# Nickel accumulation time on a gold finish: limits and scaling

## Problem and premises

A gold finish of thickness $L$ lies on nickel. Nickel travels along the grain boundaries of the gold, spreads over the free surface and may oxidise there. Find the accumulation time, its limiting forms and their crossovers, and evaluate them for a model of a coarse-grained annealed film at 200 °C. The premises are these.

1. The grains are columnar. Their boundaries are thin slabs of width $d_b$ and diffusivity $D_b$, running from the nickel ($z=0$) to the surface ($z=L$). The boundary length per unit film area is $B$, each boundary counted once. The grain interiors take up no nickel.
2. Each grain is represented by a circular cell of radius $a$ that owns half of the boundary along its rim. Hence $B=\pi a/(\pi a^2)=1/a$.
3. Concentrations are atoms per volume. The boundary concentration $c(z,t)$ is held at $c_0$ at $z=0$ for $t>0$. Boundaries and surface are initially free of nickel.
4. The surface is a thin layer of thickness $d_s$, diffusivity $D_s$ and mobile nickel concentration $c_s(r,t)$, with $r$ measured from the cell centre. At the rim it is in local equilibrium with the boundary: $c_s(a,t)=m\,c(L,t)$.
5. Mobile surface nickel oxidises with a first-order rate constant $k_o$. The oxide is immobile and does not alter transport. All coefficients are independent of concentration and time.

Fick's laws give

$$\frac{\partial c}{\partial t}=D_b\frac{\partial^2c}{\partial z^2},\qquad \frac{\partial c_s}{\partial t}=\frac{D_s}{r}\frac{\partial}{\partial r}\left(r\frac{\partial c_s}{\partial r}\right)-k_oc_s, \tag{1}$$

and conservation of nickel at the rim, per unit film area, gives

$$\frac{2d_sD_s}{a}\left.\frac{\partial c_s}{\partial r}\right|_{r=a}=-Bd_bD_b\left.\frac{\partial c}{\partial z}\right|_{z=L}. \tag{2}$$

The filling $\theta$ is the area average of $c_s$ divided by $mc_0$.

## 1. The quasi-steady law

*Find $\theta(t)$ for a steady boundary profile, a uniform surface and no oxidation.*

A steady profile is linear and falls from $c_0$ to $c_s/m$. The flux per unit film area is then $K(c_0-c_s/m)$, with the conductance $K=Bd_bD_b/L$. Setting this flux equal to $d_s\,dc_s/dt$ gives $md_s\,d\theta/dt=K(1-\theta)$, so

$$\theta=1-e^{-t/\tau},\qquad \boxed{\tau=\frac{m\,d_s\,L}{B\,d_b\,D_b}} \tag{3}$$

The surface saturates at $N_s=md_sc_0$ atoms per area. The initial flux is $\Phi_0=Kc_0=N_s/\tau$, which does not contain $m$.

## 2. Dimensional analysis

*Find the independent dimensionless groups.*

Put $x=z/L$, $\rho=r/a$, $u=c/c_0$ and $w=c_s/(mc_0)$. The problem is linear, so $c_0$ drops out. Five quantities remain in (1) and (2):

- the conductance $K$, a velocity;
- the surface capacity $md_s$, a length;
- the boundary capacity $Bd_bL$, a length;
- the spreading time $t_s=a^2/D_s$;
- the rate constant $k_o$.

They involve two dimensions, length and time, so Buckingham's theorem leaves three groups. With $\tau=md_s/K$ as the unit of time and $t_b=L^2/D_b$, choose

$$\varepsilon=\frac{t_b}{\tau}=\frac{Bd_bL}{md_s},\qquad \sigma=\frac{t_s}{\tau}=\frac{a\,d_bD_b}{md_sLD_s},\qquad \kappa=k_o\tau. \tag{4}$$

The group $\varepsilon$ is a ratio of capacities and contains no diffusivity. A larger $D_b$ shortens $t_b$ and $\tau$ by the same factor and leaves $\varepsilon$ unchanged.

With $\xi=t/\tau$ and subscripts for derivatives, the equations become

$$\varepsilon u_\xi=u_{xx},\qquad \sigma(w_\xi+\kappa w)=\frac{(\rho w_\rho)_\rho}{\rho}.$$

The conditions are $u=1$ at $x=0$, and $w=u$ and $2w_\rho/\sigma=-u_x$ at the rim. Averaging the surface equation, with $\theta=2\int_0^1w\rho\,d\rho$, gives

$$\theta_\xi+\kappa\theta=-u_x(1,\xi). \tag{5}$$

## 3. General solution and mean time

*Solve for arbitrary groups and locate the crossovers.*

Take the Laplace transform in $\xi$, with variable $s$ and a hat for transformed functions. Define $q=\sqrt{\varepsilon s}$ and $y=\sqrt{\sigma(s+\kappa)}$. If $\hat w_1$ is the rim value, the solutions that meet the source condition and are regular at the centre are

$$\hat u=\frac{s^{-1}\sinh q(1-x)+\hat w_1\sinh qx}{\sinh q},\qquad \hat w=\hat w_1\frac{I_0(y\rho)}{I_0(y)},$$

where $I_n$ is a modified Bessel function. Averaging $\hat w$ gives $\hat w_1=G\hat\theta$, with

$$G(y)=\frac{yI_0(y)}{2I_1(y)}.$$

The power series and the asymptotic series of $I_0$ and $I_1$ give

$$G=1+\frac{y^2}{8}-\frac{y^4}{192}+\dots\quad(y\ll1),\qquad G=\frac y2+\frac14+\dots\quad(y\gg1). \tag{6}$$

Equation (5) now reads $(s+\kappa)\hat\theta=q/(s\sinh q)-G\hat\theta\,q\coth q$. Its solution is

$$\hat\theta=\frac{1}{s\,\Delta(s)},\qquad \Delta=(s+\kappa)\frac{\sinh q}{q}+G(y)\cosh q. \tag{7}$$

For $\varepsilon=\sigma=\kappa=0$ this has $\Delta=s+1$, which returns (3).

For $\kappa=0$, define the mean accumulation time $\bar t=\int_0^\infty(1-\theta)\,dt$. The transform of $1-\theta$ is $(\Delta-1)/(s\Delta)$ and $\Delta(0)=1$, so the limit $s\to0$ gives $\bar t=\tau\Delta'(0)$. Since $\cosh q=1+\varepsilon s/2+\dots$ and $G=1+\sigma s/8+\dots$,

$$\boxed{\bar t=M\tau=\tau+\frac{L^2}{2D_b}+\frac{a^2}{8D_s}},\qquad M=1+\frac\varepsilon2+\frac\sigma8. \tag{8}$$

No expansion in $\varepsilon$ or $\sigma$ was made, so (8) holds for all their values. The three terms belong to supplying the surface, filling the boundaries and spreading across the grain. Define a crossover as the point where a further term equals $\tau$. The crossovers then lie at $\varepsilon=2$ and $\sigma=8$.

## 4. Boundary storage

*Take $\sigma=\kappa=0$ and treat small and large $\varepsilon$.*

Apart from $s=0$, the poles of (7) are minus the decay rates of a self-adjoint diffusion problem and lie on the negative real axis. Putting $q=i\beta$ and $s=-\beta^2/\varepsilon$ gives $\Delta=\cos\beta-(\beta/\varepsilon)\sin\beta$, which vanishes when

$$\beta\tan\beta=\varepsilon. \tag{9}$$

The residues follow from $s\Delta'(s)=(\beta/2)\,d\Delta/d\beta$:

$$\theta=1-\sum_{n\ge1}A_ne^{-\beta_n^2t/t_b},\qquad A_n=\frac{2\sin\beta_n}{\beta_n+\sin\beta_n\cos\beta_n}.$$

The root $\beta_n$ lies between $(n-1)\pi$ and $(n-\tfrac12)\pi$. All modes but the first therefore decay in times shorter than $t_b/\pi^2$. The slowest decay time, called $\tau_1$ throughout, obeys $\tau_1/\tau=\varepsilon/\beta_1^2$.

**Small $\varepsilon$.** Equation (9) becomes $\varepsilon=\beta_1^2(1+\beta_1^2/3+2\beta_1^4/15+\dots)$. Inserting $\beta_1^2=\varepsilon-\varepsilon^2/3+\dots$ in the bracket gives

$$\frac{\tau_1}{\tau}=1+\frac\varepsilon3+\frac{\varepsilon^2}{45}+\dots,\qquad A_1=1+\frac\varepsilon6+\dots \tag{10}$$

An amplitude above one is equivalent to a delay $\tau_1\ln A_1$, which to leading order is $\varepsilon\tau/6=L^2/(6D_b)$.

**Large $\varepsilon$.** Put $\beta_1=\pi/2-\delta$. Then $\tan\beta_1\simeq1/\delta$, so $\delta\simeq\pi/(2\varepsilon)$ and

$$\tau_1=\frac{4L^2}{\pi^2D_b}\left(1+\frac2\varepsilon+\dots\right),\qquad A_1\to\frac4\pi. \tag{11}$$

The leading term is the filling time of a boundary with a closed end. It contains neither $m$ nor the grain size.

## 5. Surface spreading

*Take $\varepsilon=\kappa=0$ and treat small and large $\sigma$.*

Now $\Delta=s+G$. Putting $y=i\gamma$ and $s=-\gamma^2/\sigma$ turns the pole condition into

$$2\gamma J_1(\gamma)=\sigma J_0(\gamma),\qquad \frac{\tau_1}{\tau}=\frac{\sigma}{\gamma_1^2}, \tag{12}$$

where $J_n$ is a Bessel function and $\gamma_1$ is the smallest positive root.

**Small $\sigma$.** By (6), $\Delta=1+s(1+\sigma/8)-\sigma^2s^2/192+\dots$. Setting $s=-\tau/\tau_1$ and iterating once gives

$$\frac{\tau_1}{\tau}=1+\frac\sigma8+\frac{\sigma^2}{192}+\dots \tag{13}$$

To first order $\Delta$ is linear in $s$, so spreading lengthens the time constant and adds no delay.

**Large $\sigma$.** The root approaches the first zero $j$ of $J_0$, which is 2.405. Near it $J_0(\gamma)\simeq J_1(j)(j-\gamma)$, so $\gamma_1\simeq j(1-2/\sigma)$ and

$$\tau_1=\frac{a^2}{j^2D_s}\left(1+\frac4\sigma+\dots\right). \tag{14}$$

The leading term is the filling time of a disc whose rim is saturated. It does not contain the gold thickness.

The table compares $\tau_1/\tau$ from the roots of (9) and (12) with the truncated expansions.

| Case | From the root | Small form, (10) or (13) | Large form, (11) or (14) |
|---|---|---|---|
| $\varepsilon=1/2$ | 1.172 | 1.172 | 1.013 |
| $\varepsilon=2$ | 1.725 | 1.756 | 1.621 |
| $\varepsilon=8$ | 4.094 | 5.089 | 4.053 |
| $\sigma=2$ | 1.268 | 1.271 | 1.037 |
| $\sigma=8$ | 2.197 | 2.333 | 2.075 |
| $\sigma=32$ | 6.265 | 10.333 | 6.225 |

At each crossover both expansions lie within a tenth of the value from the root.

**Both groups small.** To first order in both, $\Delta=1+Ms+\varepsilon s^2/6$. Its root near $s=-1$ and the residue there give, for $t\gg t_b/\pi^2$ and $t\gg t_s$,

$$\theta\simeq1-\exp\left[-\frac{t-t_b/6}{\tau_1}\right],\qquad \tau_1\simeq\tau+\frac{t_b}{3}+\frac{t_s}{8}. \tag{15}$$

The delay and the time constant add up to (8).

## 6. Oxidation

*Find the delivered nickel for small and large $\kappa$.*

Suppose $\varepsilon(1+\kappa)\ll1$ and $\sigma(1+\kappa)\ll1$. Then $q$ and $y$ are small for $|s|$ up to order $1+\kappa$, and $\Delta\simeq s+1+\kappa$. Hence

$$\theta=\frac{1-e^{-(1+\kappa)\xi}}{1+\kappa}.$$

Let $\nu N_s$ be the total nickel delivered per area, mobile and oxidised together. The flux is $\Phi_0(1-\theta)$, so

$$\nu=\int_0^\xi(1-\theta)\,d\xi'=\frac{\kappa\xi}{1+\kappa}+\frac{1-e^{-(1+\kappa)\xi}}{(1+\kappa)^2}. \tag{16}$$

**Small $\kappa$.** Expansion at fixed $\xi$ gives

$$\nu=1-e^{-\xi}+\kappa\left[\xi-2+(\xi+2)e^{-\xi}\right]+\dots$$

The correction grows with time. It becomes comparable to the saturated amount at $t\sim1/k_o$.

**Large $\kappa$.** At fixed $\xi>0$, $\nu=\xi(1-1/\kappa)+\dots$. The surface acts as a sink and collects nickel at the rate $\Phi_0$, whatever the value of $m$. The relaxation rate is $1/\tau+k_o$, so the crossover lies at $\kappa=1$.

**Steady flux for arbitrary groups.** The final-value theorem gives $\theta_\infty=1/\Delta(0)$. The steady flux is $\Phi_\infty=k_oN_s\theta_\infty$, and therefore

$$\frac{\Phi_0}{\Phi_\infty}=1+\frac{G(y_0)}{\kappa},\qquad y_0=\sqrt{\sigma\kappa}=\frac a\ell,\qquad \ell=\sqrt{\frac{D_s}{k_o}}. \tag{17}$$

The group $\varepsilon$ is absent. By (6), the right side is $1+1/\kappa+\sigma/8+\dots$ for $y_0\ll1$, and $1+\tfrac12\sqrt{\sigma/\kappa}+1/(4\kappa)+\dots$ for $y_0\gg1$.

The steady oxidation rate at the cell centre is $1/I_0(y_0)$ times that at the rim. Oxide thus grows evenly for $a\ll\ell$, and in bands of width about $\ell$ along the boundaries for $a\gg\ell$. With oxidation, a uniform steady surface requires $\sigma\kappa\ll1$.

## 7. Scaling with the physical parameters

*Translate the crossovers into geometry, partition ratio and temperature.*

**Exponents.** Take $k_o=0$ and write $\mu=md_s/d_b$, so that $\tau=\mu La/D_b$. Differentiating (8) gives the local exponent $\partial\ln\bar t/\partial\ln p$ for each parameter $p$.

| $p$ | General | $\tau$ dominant | $t_b$ dominant | $t_s$ dominant |
|---|---|---|---|---|
| $L$ | $(1+\varepsilon)/M$ | 1 | 2 | 0 |
| $a$ | $(1+\sigma/4)/M$ | 1 | 0 | 2 |
| $\mu$ | $1/M$ | 1 | 0 | 0 |
| $D_b$ | $-(1+\varepsilon/2)/M$ | −1 | −1 | 0 |
| $D_s$ | $-\sigma/(8M)$ | 0 | 0 | −1 |

**Geometry.** From (4), $\varepsilon=L/(\mu a)$ and $\sigma=aD_b/(\mu LD_s)$. Their product $\varepsilon\sigma=D_b/(\mu^2D_s)$ is independent of $L$ and $a$, so a change of geometry that lowers one group raises the other. The term $\tau$ exceeds each of the other two terms of (8) in the window

$$\frac{D_b}{8\mu D_s}<\frac La<2\mu, \tag{18}$$

which exists if $\varepsilon\sigma<16$. By the inequality of arithmetic and geometric means, $M-1\ge\tfrac12\sqrt{\varepsilon\sigma}$, with equality at $L/a=\tfrac12\sqrt{D_b/D_s}$.

**Partition ratio.** As a model criterion, let the finish be spent when the delivered nickel reaches $N_*$ atoms per area. With $f=N_*/N_s<1$, law (3) gives

$$t_*=-\tau\ln(1-f)=\frac{N_*}{\Phi_0}\left(1+\frac f2+\frac{f^2}{3}+\dots\right). \tag{19}$$

For large $m$, $\tau$ grows in proportion to $m$, but $f\to0$ and $t_*$ falls towards $N_*/\Phi_0$. A long $\tau$ obtained through a large $m$ therefore does not postpone the threshold. As $m$ falls to $m_c=N_*/(d_sc_0)$, $t_*$ diverges logarithmically, and below $m_c$ the threshold is not reached without oxidation.

With oxidation, the filling used in (16) equals $\int_0^\xi e^{-(1+\kappa)\xi'}d\xi'$. It is positive and decreases with $\kappa$, so the flux increases with $\kappa$ and stays below $\Phi_0$. The threshold time then lies between $N_*/\Phi_0$ and the value (19).

**Temperature.** Assume $D_b\propto e^{-Q_b/k_BT}$, $D_s\propto e^{-Q_s/k_BT}$ and $m\propto e^{H/k_BT}$ at fixed geometry, with $T$ the absolute temperature and $k_B$ Boltzmann's constant. Then

$$\tau\propto e^{(Q_b+H)/k_BT},\qquad \varepsilon\propto e^{-H/k_BT},\qquad \sigma\propto e^{-(Q_b+H-Q_s)/k_BT}.$$

For $k_o=0$ the apparent activation energy of the mean time is

$$E=\frac{d\ln\bar t}{d(1/k_BT)}=\frac{Q_b+H+\varepsilon Q_b/2+\sigma Q_s/8}{M}. \tag{20}$$

It tends to $Q_b+H$, $Q_b$ or $Q_s$ when $\tau$, $t_b$ or $t_s$ dominates. If $H>0$ and $Q_b+H>Q_s$, cooling lowers both $\varepsilon$ and $\sigma$.

## 8. Numbers at 200 °C

*Evaluate the results for a coarse-grained film.*

All values in the following table are assumed. The results belong to this model of gold on nickel.

| Parameter | Assumed value |
|---|---|
| Thickness $L$ | 1 µm |
| Cell radius $a$ | 2 µm |
| Widths $d_b$ and $d_s$ | 0.5 nm and 0.25 nm |
| Partition ratio $m$ | 10 |
| $D_b$ | 10⁻¹² cm²/s |
| $D_s$ | 10⁻¹¹ cm²/s |
| Source concentration $c_0$ | 10²¹ cm⁻³ |
| Threshold $N_*$ | 10¹⁴ cm⁻² |
| $k_o$, where oxidation is included | 2 × 10⁻⁵ s⁻¹ |
| $Q_b$, $Q_s$ and $H$ | 0.9 eV, 0.6 eV and 0.1 eV |

**Time constant.** The boundary density $B$ is 0.500 µm⁻¹, and (3) gives a time constant $\tau$ of 1.00 × 10⁵ s, or **27.8 h**. The saturated amount $N_s$ is 2.50 × 10¹⁴ cm⁻² and the initial flux $\Phi_0$ is 2.50 × 10⁹ cm⁻² s⁻¹.

**Regime.** The group $\varepsilon$ is 0.100 and $\sigma$ is 0.0400, both less than a tenth of their crossover values. Boundary filling adds 1.39 h to the mean time and spreading adds 0.139 h. Thus $\bar t$ is 29.3 h, which exceeds $\tau$ by 5.5 %. Equation (15) gives a delay of 0.463 h and a slowest decay time of 28.84 h; the root of the full $\Delta$ gives 28.84 h. The local exponents are 1.04 for thickness and 0.957 for grain radius.

The mean accumulation time $\bar t$ and its three terms in (8) are plotted against the thickness $L$, for $a$ = 2 µm, no oxidation and the other assumed values at 200 °C. On the logarithmic axes the slope of $\bar t$ rises from near 0, where spreading dominates, through 1, where supply dominates, towards 2, where boundary filling dominates. The assumed film, at 1 µm, lies well between the crossovers $\sigma=8$ and $\varepsilon=2$, where $\bar t$ follows $\tau$ closely.

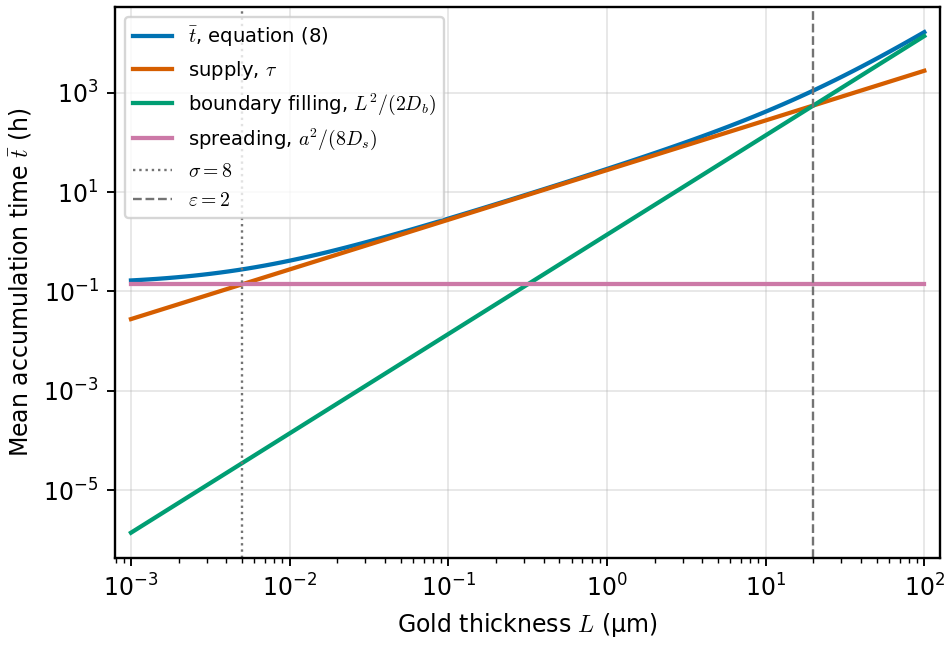

**Crossovers.** The window (18) runs from 0.00250 to 10 in $L/a$, and the film lies at 0.500.

- At the assumed radius, spreading overtakes supply below a thickness of 5 nm, and boundary filling overtakes it above 20 µm.
- At the assumed thickness, the window covers radii from 0.100 µm to 400 µm.
- At the assumed geometry, $D_s$ would have to fall to 5.00 × 10⁻¹⁴ cm²/s to reach $\sigma=8$.
- The least value of $M-1$ over all geometries is 0.0316, at an $L/a$ of 0.158.

**Oxidation.** With the assumed rate constant, $\kappa$ is 2, above its crossover. The length $\ell$ is 7.07 µm, larger than the cell radius, and the centre oxidises at 0.980 times the rate at the rim. Equation (17) gives a steady flux of 0.664 times $\Phi_0$, against 0.667 for a uniform surface.

**Threshold.** The fraction $f$ is 0.400 and $m_c$ is 4. For $\varepsilon=\sigma=0$, the threshold time is 14.2 h without oxidation and 13.2 h with it, from (16). The sink limit $N_*/\Phi_0$ is 11.1 h. The time without oxidation is more than ten times both $t_b/\pi^2$ and $t_s$, so (15) applies and corrects it to 15.2 h.

**Temperature.** Equation (20) gives an apparent activation energy of 0.993 eV. On cooling to 150 °C, $\tau$ rises to 504 h, while $\varepsilon$ falls to 0.0748 and $\sigma$ to 0.0125. The cooled film therefore remains inside the window (18), with a mean time closer in ratio to $\tau$ than at 200 °C.